Synchronisation vibration inferred from the contrast of line gratings

The problem

In a scanner the reticle and the wafer move together, and an error in their synchronisation displaces the image relative to the wafer while a point is being exposed. Let ξ(t) be this displacement at wafer scale, measured across the lines of a grating and counted from its mean over the exposure. We model it as the sum of a Gaussian part of standard deviation s and a sinusoid of amplitude A, where A is half the peak-to-peak excursion. Neither s nor A is known.

A model KrF scanner of wavelength λ = 248 nm and assumed numerical aperture NA = 0.80 images lines of pitch 260 nm. A finer and a coarser test grating, with lines in the same direction, are exposed under the same motion. For each grating the contrast of the fundamental is determined with and without the motion, and the ratio M of the two contrasts is listed below. The values are made for this exercise and rounded to three decimals. Each has a standard uncertainty δ = 0.001, rounding included, and the three errors are independent.

Grating 1: pitch p₁ = 180 nm, M₁ = 0.560
Grating 2: pitch p₂ = 260 nm, M₂ = 0.767
Grating 3: pitch p₃ = 520 nm, M₃ = 0.938

The task is to find s and A, with their uncertainties, from gratings 1 and 2, to test the result against grating 3, and to predict the contrast that the 260 nm lines regain if either part of the motion is removed.

From motion to contrast

The model rests on four premises. First, the motion shifts the image rigidly. Second, the dose is the time integral of the intensity over an exposure time T, during which the illumination is constant. Third, the sinusoid completes a whole number of cycles in T. Fourth, during T the Gaussian part samples its full distribution at every phase of the sinusoid, so that a time average is an average over two independent distributions.

Write the stationary image of a grating of pitch p as I(x) = Σ cₙ exp(inkx), with k = 2π/p and n running over the integers, and define the fundamental contrast as C = 2|c₁|/c₀. The plane waves that form the image have transverse wavenumbers of at most 2πNA/λ, so the intensity contains no period shorter than λ/(2NA) = 155 nm. All three pitches exceed this limit. Half of p₂ lies below it, so the image of the 260 nm lines is a constant plus one sinusoid, and for them C equals (Imax − Imin)/(Imax + Imin).

The dose is proportional to the time average of I(x − ξ(t)). The average leaves c₀ unchanged and multiplies c₁ by

Φ(k) = (1/T) ∫ exp(−ikξ(t)) dt,   (1)

with the integral taken from 0 to T. Hence M = |Φ(k)|. For a Gaussian displacement η, completing the square in the exponent gives

∫ exp(−ikη) exp(−η²/(2s²)) dη/(s√(2π)) = exp(−k²s²/2),   (2)

where η runs over the real line. For the sinusoid A sin θ, whole cycles make the phase θ uniform between 0 and 2π, and Bessel's integral gives

(1/(2π)) ∫ exp(−ikA sin θ) dθ = J₀(kA).   (3)

By the fourth premise the two factors multiply:

M = exp(−2π²s²/p²) |J₀(2πA/p)|.   (4)

A negative J₀ would exchange bright and dark lines, which the ratio M does not record. The variances of the two parts add, and the mean of sin²θ is 1/2, so the standard deviation σ of the whole motion obeys

σ² = s² + A²/2.   (5)

Uniqueness of the inversion

Since J₀ oscillates, we must first decide on which of its lobes the data lie. The relations J₀′(z) = −J₁(z) and J₁′(z) = J₀(z) − J₁(z)/z give

d(J₀² + J₁²)/dz = −2J₁²/z,

so J₀² + J₁² cannot increase with z for z > 0. At and beyond the first zero of J₀, j₁ = 2.405, it follows that |J₀(z)| ≤ J₁(j₁) = 0.519. The Gaussian factor in (4) is at most 1, and M₁ = 0.560 exceeds this bound. Therefore k₁A < j₁, where kᵢ = 2π/pᵢ. As k₁ is the largest of the three wavenumbers, J₀ is positive for all three gratings and the modulus in (4) can be dropped.

Define the apparent variance V as the variance that a purely Gaussian motion would need in order to produce the observed ratio. By (4),

V = −(2/k²) ln M = s² + G(k, A),   with   G(k, A) = −(2/k²) ln J₀(kA).   (6)

The product formula J₀(z) = Π (1 − z²/jₙ²), taken over the positive zeros jₙ, shows that −ln J₀(z) is a power series in z² with positive coefficients, convergent for |z| < j₁, because each term −ln(1 − z²/jₙ²) is such a series. Taking the logarithm of J₀(z) = 1 − z²/4 + z⁴/64 − z⁶/2304 + … gives its first terms, z²/4 + z⁴/64 + z⁶/576. With (5),

V = σ² + k²A⁴/32 + k⁴A⁶/288 + ….   (7)

The two kinds of motion thus enter the leading term through the single combination σ². What separates them is the dependence on pitch: V is constant if A = 0 and rises with k otherwise. Subtracting the apparent variances of gratings 1 and 2 removes s:

D = V₁ − V₂ = G(k₁, A) − G(k₂, A) = (k₁² − k₂²)A⁴/32 + (k₁⁴ − k₂⁴)A⁶/288 + ….   (8)

Every term is positive. The right-hand side therefore rises strictly from zero at A = 0, and it diverges as k₁A approaches j₁. Each positive D fixes a unique amplitude, after which

s² = V₂ − G(k₂, A).   (9)

A pair of readings is compatible with the model if D and this s² are both non-negative.

The inferred motion

The data give V₁ = 951.7 nm² and V₂ = 908.5 nm², so D = 43.3 nm². Keeping the first term of (8) yields an upper bound on the amplitude, [32D/(k₁² − k₂²)]^(1/4) = 38.4 nm, since the omitted terms are positive. Solving (8) numerically with the full function G, and then using (9) and (5), gives

A = 35.8 nm,   s = 15.4 nm,   σ = 29.6 nm.

The sinusoid carries 73 % of the variance. Reading the 260 nm result alone as Gaussian blur would have given √V₂ = 30.1 nm, which exceeds σ, as (7) requires.

How the errors carry through

We work to first order in the errors of the data and write u(Q) for the standard uncertainty of a quantity Q. From (6), dVᵢ = −2 dMᵢ/(kᵢ²Mᵢ). The apparent variances therefore have independent errors of standard deviation

wᵢ = 2δ/(kᵢ²Mᵢ),   (10)

namely w₁ = 2.93 nm² and w₂ = 4.47 nm². Their difference has u(D) = √(w₁² + w₂²) = 5.34 nm². The observed D lies 8.1 standard uncertainties above zero, the value for purely Gaussian motion.

Differentiating (6) with respect to the parameters gives

dVᵢ = d(s²) + gᵢ dA,   with   gᵢ = ∂G(kᵢ, A)/∂A = 2J₁(kᵢA)/(kᵢJ₀(kᵢA)).   (11)

At the solution g₁ = 45.2 nm and g₂ = 39.6 nm. Their difference Δ = g₁ − g₂ = 5.63 nm is the slope of D against A. The two equations (11) for gratings 1 and 2 have the solution

dA = (dV₁ − dV₂)/Δ,   d(s²) = (g₁ dV₂ − g₂ dV₁)/Δ.   (12)

The first of these gives u(A) = u(D)/Δ. To treat the other quantities together, consider any Q whose differential is dQ = d(s²) + b dA, with b a length. By (12), dQ = [(b − g₂) dV₁ + (g₁ − b) dV₂]/Δ, and its standard uncertainty is

U(b) = √[(b − g₂)²w₁² + (g₁ − b)²w₂²]/Δ.   (13)

For Q = s² we have b = 0, so u(s) = U(0)/(2s). For Q = σ², equation (5) gives b = A, so u(σ) = U(A)/(2σ). The results are

A = (35.77 ± 0.95) nm,
s = (15.4 ± 1.3) nm,
σ = (29.59 ± 0.13) nm.

The relative uncertainties are 2.7 %, 8.8 % and 0.44 %, so the total motion is better determined than either part. The reason lies in the covariance of s² and A, which by (12) is −(g₂w₁² + g₁w₂²)/Δ². The corresponding correlation coefficient, the same to first order for s as for s², is

ρ = −(g₂w₁² + g₁w₂²)/√[(w₁² + w₂²)(g₂²w₁² + g₁²w₂²)] = -0.998.   (14)

An error in M₁ alone or in M₂ alone moves the inferred A and s in opposite directions, and the two changes partly cancel in (5).

The linearisation can be checked by solving (8) again with D raised and lowered by u(D). The amplitude then rises by 0.90 nm and falls by 1.00 nm. The mean of these two shifts, 0.95 nm, agrees with u(A).

For a weak sinusoid, (7) and (11) give the leading terms gᵢ − A = kᵢ²A³/8 and Δ = (k₁² − k₂²)A³/8. At fixed w₁ and w₂, the first-order uncertainty u(A) therefore grows as 1/A³ when A tends to zero, whereas U(A) tends to the finite limit √(k₂⁴w₁² + k₁⁴w₂²)/(k₁² − k₂²) = 8.99 nm². The total variance remains measurable while its division into two parts is lost. With the present w₁ and w₂, equation (8) gives D = 2u(D) at A = 26 nm, and a weaker sinusoid would separate V₁ and V₂ by less than two standard uncertainties.

The third grating and a common scale error

Grating 3 has not entered the solution, so it provides a test. Equation (4) with the inferred parameters predicts a ratio M₃* = 0.9375. Its apparent variance has the differential (11) with b = g₃, and so

u(M₃*) = M₃* k₃² U(g₃)/2 = 0.0005.

The reading and the prediction have independent errors, and their difference has the standard uncertainty √(δ² + u(M₃*)²) = 0.0011. The reading 0.938 differs from the prediction by 0.41 times this uncertainty, and it is consistent with the inferred motion.

Equation (13) does not cover an error shared by the readings. Suppose that all of them are multiplied by one factor exp(ε), as would happen if the contrasts without motion were all misjudged in the same proportion. Each Vᵢ then changes by −2ε/kᵢ², and D changes by Kε, where

K = 2(1/k₂² − 1/k₁²) = 1783 nm².   (15)

To first order the inferred amplitude shifts by Kε/Δ, so readings that are too high lead to too large an amplitude. The shift equals u(A) at ε = u(D)/K = 0.30 %.

A scale error ε = D/K = 2.4 % would account for the whole of D. Gratings 1 and 2 are therefore fitted equally well by a rival model that has this scale error, no sinusoid, and a Gaussian motion of standard deviation √[2 ln(M₂/M₁)/(k₁² − k₂²)] = 31.5 nm.

Grating 3 decides between the two. In the rival model ln M is a linear function of k², so its prediction M₃′ follows by extrapolation:

ln M₃′ = (1 + τ) ln M₂ − τ ln M₁,   with   τ = (k₂² − k₃²)/(k₁² − k₂²).   (16)

This gives M₃′ = 0.9530, with u(M₃′) = M₃′ δ √[(1 + τ)²/M₂² + τ²/M₁²] = 0.0024. After δ is added in quadrature, the prediction lies 5.8 standard uncertainties above the reading. The rival model is rejected at more than five standard uncertainties.

The two models meet at gratings 1 and 2 but separate at coarser pitch, and only the inferred motion passes close to the reading of grating 3. The figure shows the apparent variance V against the pitch p: with s = 15.4 nm and A = 35.8 nm, equation (6) levels off towards σ² = 876 nm². In the rival model, with a Gaussian motion of 31.5 nm and ε = 2.4 %, the term −2ε/k² makes V fall ever more steeply as the pitch grows.

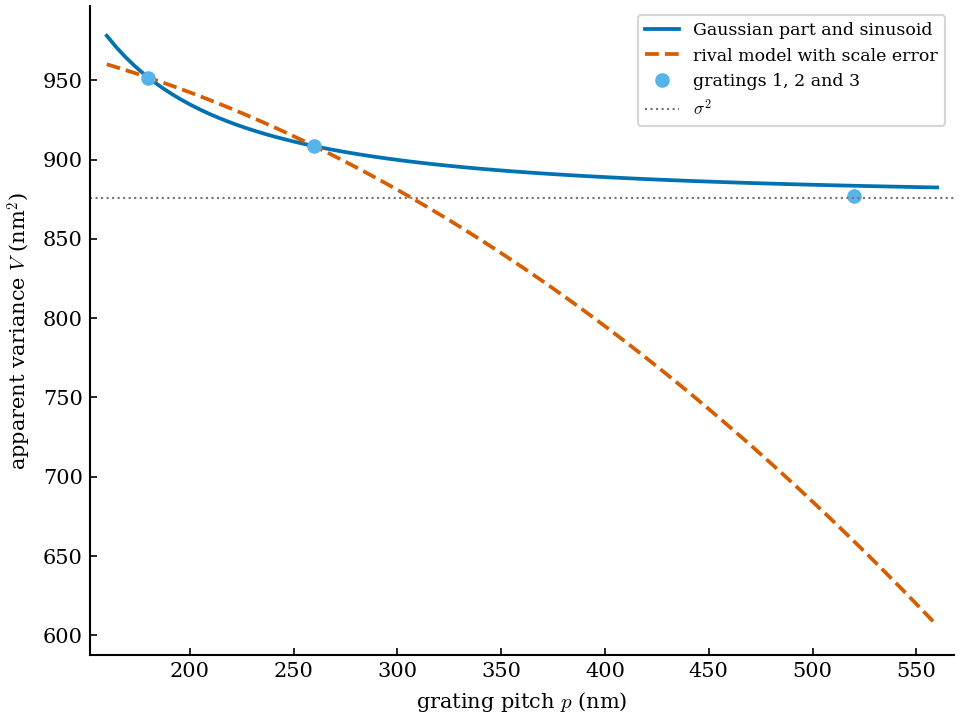

Consequence for the 260 nm lines

The observed ratio M₂ = 0.767 can now be split into the two factors of (4). The Gaussian factor is exp(−k₂²s²/2), with relative uncertainty k₂²U(0)/2. The sinusoidal factor is J₀(k₂A), with absolute uncertainty k₂J₁(k₂A)u(A). Numerically,

exp(−k₂²s²/2) = 0.933 ± 0.011,
J₀(k₂A) = 0.822 ± 0.009.

Removing one part of the motion leaves the factor that belongs to the other. Under the four premises, with independent errors and ε = 0, removing the Gaussian part would raise the contrast of the lines from 76.7 % of its value without motion to 82 %. Removing the sinusoid gives the larger gain and would raise it to 93 %.